# Repeated quantum non-demolition readout of a nuclear spin

## Statement

A spin with two values is read an odd number $N$ of times, and the majority of the outcomes is taken as its value at the first readout. Each readout errs with probability $p$, where $0<p<1/2$, whichever value the spin has. Between consecutive readouts the spin flips with probability $q$, where $0\le q<1/2$, equally in both directions. All readout errors and flips are mutually independent. Write $E_N$ for the probability that the vote is wrong and $P_N$ for its value at $q=0$, and put

$$c=1-2p,\qquad \lambda=1-2q,\qquad r=\sqrt{4p(1-p)}<1 .$$

**Without flips** the error is suppressed exponentially:

$$P_N\le \tfrac12 r^N<[4p(1-p)]^{N/2}. \tag{1}$$

**With flips** the error lies between two bounds, $L_N\le E_N\le B_N$, each containing a term that grows with $N$:

$$L_N=(1-q)^{N-1}P_N+\frac{1-\lambda^{N-1}}{4},\qquad B_N=P_N+\frac{(N-1)q}{2}. \tag{2}$$

**For every $q>0$** an endless run is no better than a guess,

$$\lim_{N\to\infty}E_N=\tfrac12 , \tag{3}$$

and $E_N$ takes its least value at a finite $N$.

## Setting

The model treats a $^{29}$Si nucleus as a spin 1/2 with operator $\mathbf I$, coupled to the spin $\mathbf S$ of a dot electron, both in units of $\hbar$. With the magnetic field along $z$, the Hamiltonian of the occupied dot is taken as

$$H/h=f_eS_z+f_nI_z+A\,S_zI_z+A_\perp S_zI_x ,$$

where $f_e$ and $f_n$ are signed Zeeman frequencies and $A$ and $A_\perp$ are hyperfine couplings. In the empty dot the term $f_nI_z$ remains.

For $A_\perp=0$ the electron resonance lies at $f_e\pm A/2$ for $I_z=\pm1/2$. One cycle loads a spin-down electron, drives one of the two resonances, reads the electron spin and removes the electron, so its outcome reports $I_z$. Since $I_z$ then commutes with $H$ and with the operations on the electron, the cycle leaves the measured value unchanged: it is a quantum non-demolition readout.

For $A_\perp\neq0$ the commutator $[S_zI_x,I_z]=-iS_zI_y$ breaks this conservation, and the electron brought in for the measurement can flip the nucleus. The model represents these measurement-induced flips by $q$ and gives the nucleus a definite value of $I_z$ at each readout. The assumed parameters are $p$ = 0.1 and $q$ = 0.001, and all numbers below belong to this model.

## A wrong attempt

**The following argument is wrong, and so is its answer.**

1. The flip probability is smaller than the readout error by a factor of 100, and $E_N\to P_N$ as $q\to0$.
2. Without flips, the number of wrong outcomes is binomial, and $P_N\le r^N/2$ with $r$ = 0.60.
3. Because $q$ is so small, $E_N$ may be replaced by $P_N$ for all $N$, and $N$ may be taken to infinity: $\lim E_N=\lim P_N=0$.
4. Any desired fidelity is therefore reached by repeating long enough.

**Wrong answer:** there is no finite best $N$, and a run of 501 cycles finds the nuclear spin with an error of at most 3.57 × 10⁻¹¹².

## The symptom

The claimed error is smaller than the probability that the nucleus flips before it is read a second time. For equally likely initial values and $q<p$, no rule that names a value for every record can achieve that.

To prove it, let $s_k=2I_z=\pm1$ be the spin at readout $k$ and $x_k=\pm1$ the outcome. Take the two values of $s_1$ as equally likely; by the symmetry of the model this does not alter $E_N$. The outcomes $x_2,\dots,x_N$ depend on $s_1$ through $s_2$. An observer who is told $x_1$ and $s_2$ could generate the later outcomes with the correct statistics, and can therefore do at least as well as any rule based on the record.

This observer holds two independent copies of $s_1$, wrong with probabilities $p$ and $q$. The best rule follows both when they agree and the more reliable one when they disagree. Its error is a floor for the vote:

$$E_N\ge pq+\min\{q(1-p),\,p(1-q)\}=\min(p,q). \tag{4}$$

Here the floor is $q$ = 0.001. The wrong answer lies 108.4 orders of magnitude below it. The replacement of $E_N$ by $P_N$ violates (4) already at nine cycles, where $P_9$ = 8.91 × 10⁻⁴.

## The faulty line

Line 3 is at fault. Line 1 is a limit at fixed $N$, and line 3 uses it at fixed $q$ while $N$ grows without bound.

A readout error spoils one outcome, whereas a flip reverses the spin for all later readouts until the next flip. The expected number of flips in a run is $(N-1)q$, which is 0.50 for the proposed run. The comparison of $q$ with $p$ therefore does not decide whether flips may be dropped. The flip term in (2) must be compared with $P_N$, and the former grows while the latter falls. By (1) and (3), the two limits do not commute:

$$\lim_{N\to\infty}\ \lim_{q\to0}E_N=0,\qquad \lim_{q\to0^+}\ \lim_{N\to\infty}E_N=\tfrac12 .$$

## The mended derivation

By symmetry, fix $s_1=+1$. The sum $V_N=x_1+\dots+x_N$ is odd, and the vote is wrong when $V_N<0$. Angle brackets denote averages over flips and readout errors.

### No flips

The vote fails when at least $n=(N+1)/2$ outcomes are wrong:

$$P_N=\sum_{k=n}^{N}\binom Nk p^k(1-p)^{N-k}. \tag{5}$$

Every term has $k>N/2$, and $p/(1-p)<1$, so

$$p^k(1-p)^{N-k}=[p(1-p)]^{N/2}\left(\frac{p}{1-p}\right)^{k-N/2}\le[p(1-p)]^{N/2}.$$

The binomial coefficients in (5) make up half of the total $2^N$. Hence $P_N\le2^{N-1}[p(1-p)]^{N/2}=r^N/2$, which proves (1).

### Counting the flips

Let $F$ be the number of flips in the $N-1$ intervals. The case $F=0$ has probability $(1-q)^{N-1}$ and conditional error $P_N$.

If $F$ is odd, then $s_N=-1$. Pair each such history with the one obtained by reversing both the order and the signs:

$$s_k'=-s_{N+1-k},\qquad x_k'=-x_{N+1-k}.$$

The new history also starts at $+1$. It has the same numbers of flips and readout errors, hence the same probability, but its sum is $-V_N$. In each pair one vote is right and one is wrong, so the conditional error for any odd $F$ is $1/2$, whatever the value of $p$.

Each interval multiplies the mean spin by $\lambda$, so $\langle s_N\rangle=\lambda^{N-1}$, and $F$ is odd with probability $(1-\lambda^{N-1})/2$. Keeping the contributions of $F=0$ and of odd $F$, and dropping the non-negative contribution of even $F\ge2$, gives the lower bound $L_N$.

The conditional error is $1/2$ for $F=1$ and at most 1 for $F\ge2$, so it is at most $F/2$ for every $F\ge1$. The case $F=0$ contributes at most $P_N$, and $\langle F\rangle=(N-1)q$. This gives the upper bound $B_N$ and completes the proof of (2).

The same error applies to initialisation, where the vote is used to name the final spin $s_N$. For even $F$ the initial and final spins agree, and for odd $F$ the vote is wrong about either with probability $1/2$.

### The limit of a long run

For positive odd $V$,

$$\frac{\sin V\theta}{\sin\theta}=1+2\sum_{j=1}^{(V-1)/2}\cos 2j\theta ,$$

and each cosine integrates to zero between 0 and $\pi/2$. The left side is odd in $V$, so

$$1-2E_N=\langle\operatorname{sgn}V_N\rangle=\frac2\pi\int_0^{\pi/2}\frac{\langle\sin V_N\theta\rangle}{\sin\theta}\,d\theta .$$

Define $a_k=\langle e^{i\theta V_k}\rangle$ and $b_k=\langle s_ke^{i\theta V_k}\rangle$, where $V_k$ is the sum of the first $k$ outcomes. For given $s_k$, the mean of $e^{i\theta x_k}$ is $\cos\theta+ics_k\sin\theta$ and the mean of $s_{k+1}$ is $\lambda s_k$. Therefore

$$\begin{pmatrix}a_{k+1}\\ b_{k+1}\end{pmatrix}=\begin{pmatrix}\cos\theta& ic\lambda\sin\theta\\ ic\sin\theta&\lambda\cos\theta\end{pmatrix}\begin{pmatrix}a_k\\ b_k\end{pmatrix}.$$

The starting values $a_0=1$ and $b_0=1/\lambda$ reproduce $a_1=b_1=\cos\theta+ic\sin\theta$. The trace and determinant of the matrix are real:

$$\tau=(1+\lambda)\cos\theta,\qquad \Delta=\lambda(\cos^2\theta+c^2\sin^2\theta).$$

By the Cayley–Hamilton theorem, $a_{k+1}=\tau a_k-\Delta a_{k-1}$. The imaginary part obeys the same recurrence and starts from $0$ and $c\sin\theta$. Thus $\langle\sin V_N\theta\rangle=c\,U_N\sin\theta$, where

$$U_N=\sum_{j=0}^{N-1}\mu_+^{N-1-j}\mu_-^{\,j}$$

and $\mu_\pm$ are the roots of $\mu^2-\tau\mu+\Delta$, ordered so that $|\mu_-|\le|\mu_+|$. For distinct roots the sum equals $(\mu_+^N-\mu_-^N)/(\mu_+-\mu_-)$. The error of the vote is

$$E_N=\frac12-\frac c\pi\int_0^{\pi/2}U_N(\theta)\,d\theta . \tag{6}$$

Now let $q>0$, so that $\lambda<1$, and take $0<\theta\le\pi/2$. Complex roots have modulus $\sqrt\Delta\le\sqrt\lambda<1$. Real roots are positive, because $\tau\ge0$ and $\Delta>0$. They lie below 1, because their mean $\tau/2$ is below 1 and the polynomial is positive at $\mu=1$:

$$1-\tau+\Delta=(1-\cos\theta)(1-\lambda\cos\theta)+\lambda c^2\sin^2\theta>0 .$$

In both cases $|U_N|\le N|\mu_+|^{N-1}\to0$. Moreover $|\mu_-|\le\sqrt\lambda$, so the geometric series gives $|U_N|\le1/(1-\sqrt\lambda)$ for all $N$. By dominated convergence the integral in (6) tends to zero, which proves (3).

Since $E_1=p<1/2$, all sufficiently long runs are worse than one readout. The least error is therefore attained among finitely many values of $N$.

### Locating the best run length

Without flips, two further readouts can change the vote when its margin is one. A record with $n$ errors is repaired by two correct outcomes, and a record with $n-1$ errors is spoiled by two wrong ones. Since $\binom N{n-1}=\binom Nn$, the net gain is

$$g_N=P_N-P_{N+2}=(1-2p)\binom Nn[p(1-p)]^n .$$

The gain decreases with $N$, because $g_{N+2}/g_N=2p(1-p)(2n+1)/(n+1)<r^2$. From (2),

$$B_{N+2}-B_N=q-g_N . \tag{7}$$

The upper bound is thus least at the first odd $N$ for which $g_N\le q$. If $B_N$ at this point lies below the lower bounds of all other run lengths, the same $N$ minimises $E_N$.

## Size of the error

For the assumed parameters, $g_7$ = 0.00184 exceeds $q$ and $g_9$ = 5.95 × 10⁻⁴ falls below it, so $B_N$ is least at $N=9$. The table gives $P_N$ from (5), the bounds from (2) and $E_N$ from (6).

| $N$ | $P_N$ (flips dropped) | $L_N$ | $E_N$ | $B_N$ |
|---|---|---|---|---|
| 1 | 0.1 | 0.1 | 0.1 | 0.1 |
| 3 | 0.0280 | 0.0289 | 0.0289 | 0.0290 |
| 5 | 0.00856 | 0.0105 | 0.0105 | 0.0106 |
| 7 | 0.00273 | 0.00570 | 0.00570 | 0.00573 |
| 9 | 8.91 × 10⁻⁴ | 0.00486 | 0.00486 | 0.00489 |
| 11 | 2.96 × 10⁻⁴ | 0.00525 | 0.00526 | 0.00530 |
| 21 | 1.35 × 10⁻⁶ | 0.00981 | 0.00986 | 0.0100 |
| 101 | 1.15 × 10⁻²⁴ | 0.0454 | 0.0465 | 0.0500 |
| 501 | 9.52 × 10⁻¹¹⁴ | 0.158 | 0.178 | 0.250 |

The lower bounds for $N=1,3,5,7$ all exceed $B_9$ = 0.00489. For every $N\ge11$, $L_N$ is at least $(1-\lambda^{10})/4$ = 0.00496, which also exceeds $B_9$. The best run therefore has **nine cycles**, with error $E_9$ = 0.00486, smaller than that of one readout by a factor of 20.6. Even for this run, dropping the flips understates the error by a factor of 5.46.

For $p<1/4$, the flip term of $L_N$ by itself exceeds $p$ once

$$N>1+\frac{\ln(1-4p)}{\ln\lambda}.$$

In this model every odd run of 257 or more cycles is consequently worse than a single readout.

The run of 501 cycles, for which the wrong attempt claimed an error of at most 3.57 × 10⁻¹¹², has the error 0.178. This exceeds the claim by 110.7 orders of magnitude. It is 36.5 times the error of the best run and 1.78 times the error of reading the nucleus once.

The error $E_N$ falls to its minimum at nine cycles and then climbs back past the error of one readout towards $1/2$, while $P_N$ keeps falling. The points are the tabulated values for $p$ = 0.1 and $q$ = 0.001 on logarithmic axes, with $P_N$ shown up to eleven cycles. The curves are the bounds (2), continued smoothly between odd $N$; they enclose $E_N$ tightly around the minimum and separate only for long runs.

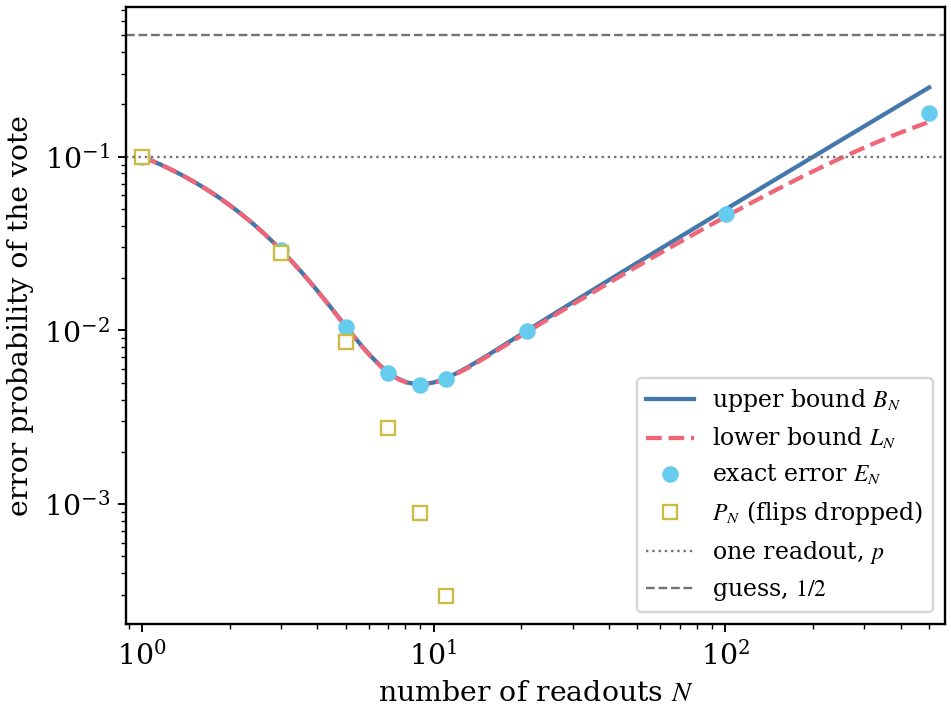

